## Optimal cloning with imperfect mode overlap

A universal cloner copies every pure state $\psi$ of dimension $d$ equally well. By the theorem of Werner and Keyl, the optimal $N\to M$ cloner adds $M-N$ maximally mixed systems and projects onto the symmetric subspace. Each copy is then $\eta|\psi\rangle\langle\psi|+(1-\eta)\mathbb 1/d$, with fidelity and shrinking factor

$$F=\frac NM+\frac{(M-N)(N+1)}{M(N+d)},\qquad \eta=\frac{N(M+d)}{M(N+d)}.$$

For $1\to2$ qubits, $F=5/6$ and $\eta=2/3$. Reaching these values by stimulated down-conversion assumes that **the input photon and the added photon share one mode apart from polarisation**.

### 1. Where the assumption enters

Take one spatial signal mode and an input photon with polarisation $\psi$ and normalised spectral amplitude $f$. Work to first order in the coupling and keep events with one created pair. Let the pair be a polarisation singlet times a joint spectral amplitude $\Phi$, and let detection be blind to frequency.

Tracing out the idler leaves the added photon in the state $(\mathbb 1/2)\otimes\rho_s$, where $\rho_s$ is its spectral density operator. Before symmetrisation the two signal photons have polarisation and spectral states

$$X=|\psi\rangle\langle\psi|\otimes\frac{\mathbb 1}{2},\qquad Y=|f\rangle\langle f|\otimes\rho_s .$$

Creating a boson applies the projector $(1+ST)/2$, where $S$ swaps polarisations and $T$ swaps spectra. Apply it on both sides of $X\otimes Y$, trace out the spectra and normalise, using $\operatorname{Tr}(SX)=1/2$:

$$\rho=\frac{X+SXS+V(SX+XS)}{2+V},\qquad V=\operatorname{Tr}(TY)=\langle f|\rho_s|f\rangle .$$

The assumption $\rho_s=|f\rangle\langle f|$ sets $V=1$. Then $\rho=(1+S)X(1+S)/3$, the projection onto symmetric polarisation states that the theorem requires.

### 2. The correction

Keep $0\le V\le1$. Under the trace over the second photon, $X$ becomes $|\psi\rangle\langle\psi|$, $SXS$ becomes $\mathbb 1/2$, and $SX$ and $XS$ each become $|\psi\rangle\langle\psi|/2$. Hence

$$\eta=\frac{1+V}{2+V},\qquad F=\frac{1+\eta}{2}=1-\frac{1}{2(2+V)}.$$

Neither depends on $\psi$, so the cloner stays universal. With the mismatch $\varepsilon=1-V$,

$$\boxed{F=\frac56-\frac{\varepsilon}{6(3-\varepsilon)}=\frac56-\frac{\varepsilon}{18}+O(\varepsilon^2).}$$

The linear term underestimates the loss by the fraction $\varepsilon/3$. Orthogonal modes, $V=0$, give $F=3/4$.

The fidelity of the $1\to2$ qubit cloner, plotted against the mismatch $\varepsilon$, first follows the linear term and then bends below it, ending at $3/4$ where the straight line reaches $7/9$. At $\varepsilon$ = 0.155, the value marked for the model down-converter of the next section, the two curves still nearly coincide.

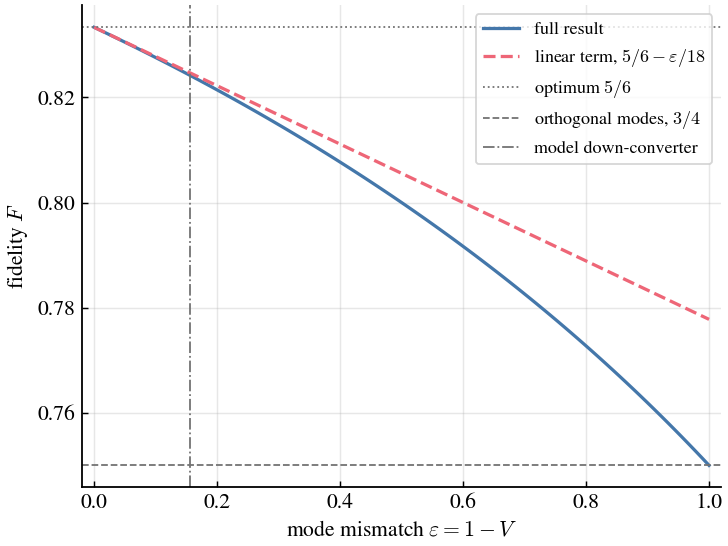

### 3. Size in a model down-converter

Represent the beta-barium borate source by a Gaussian model with assumed angular-frequency widths: $w_p$ = 5 rad/ps for the pump and $w$ = 6 rad/ps for the signal and idler acceptance. Let $x$ and $y$ be the signal and idler detunings in units of $w$, and $r=w^2/w_p^2$. For an input of width $w$ without delay or detuning,

$$\Phi=e^{-[r(x+y)^2+x^2+y^2]/4},\qquad f=(2\pi)^{-1/4}e^{-x^2/4}.$$

Completing the square gives

$$A(y)=\int f\,\Phi\,dx=(2\pi)^{-1/4}\sqrt{\frac{4\pi}{2+r}}\;\exp\left[-\frac{(2+3r)y^2}{4(2+r)}\right].$$

Since $\iint\Phi^2\,dx\,dy=2\pi/\sqrt{1+2r}$,

$$V=\frac{\int A^2\,dy}{\iint\Phi^2\,dx\,dy}=2\sqrt{\frac{1+2r}{(2+r)(2+3r)}}.$$

Thus $V^{-2}=1+3r^2/[4(1+2r)]$ exceeds 1 for $r>0$: a mismatch remains even with perfect timing.

Here $r$ = 1.44, so $V$ = 0.845 and $\varepsilon$ = 0.155. The first correction lowers the fidelity by $\varepsilon/18$ = **0.00862**. The full loss is 0.00909, giving **$F$ = 0.8242** for this model, against the optimum $5/6$ = 0.8333.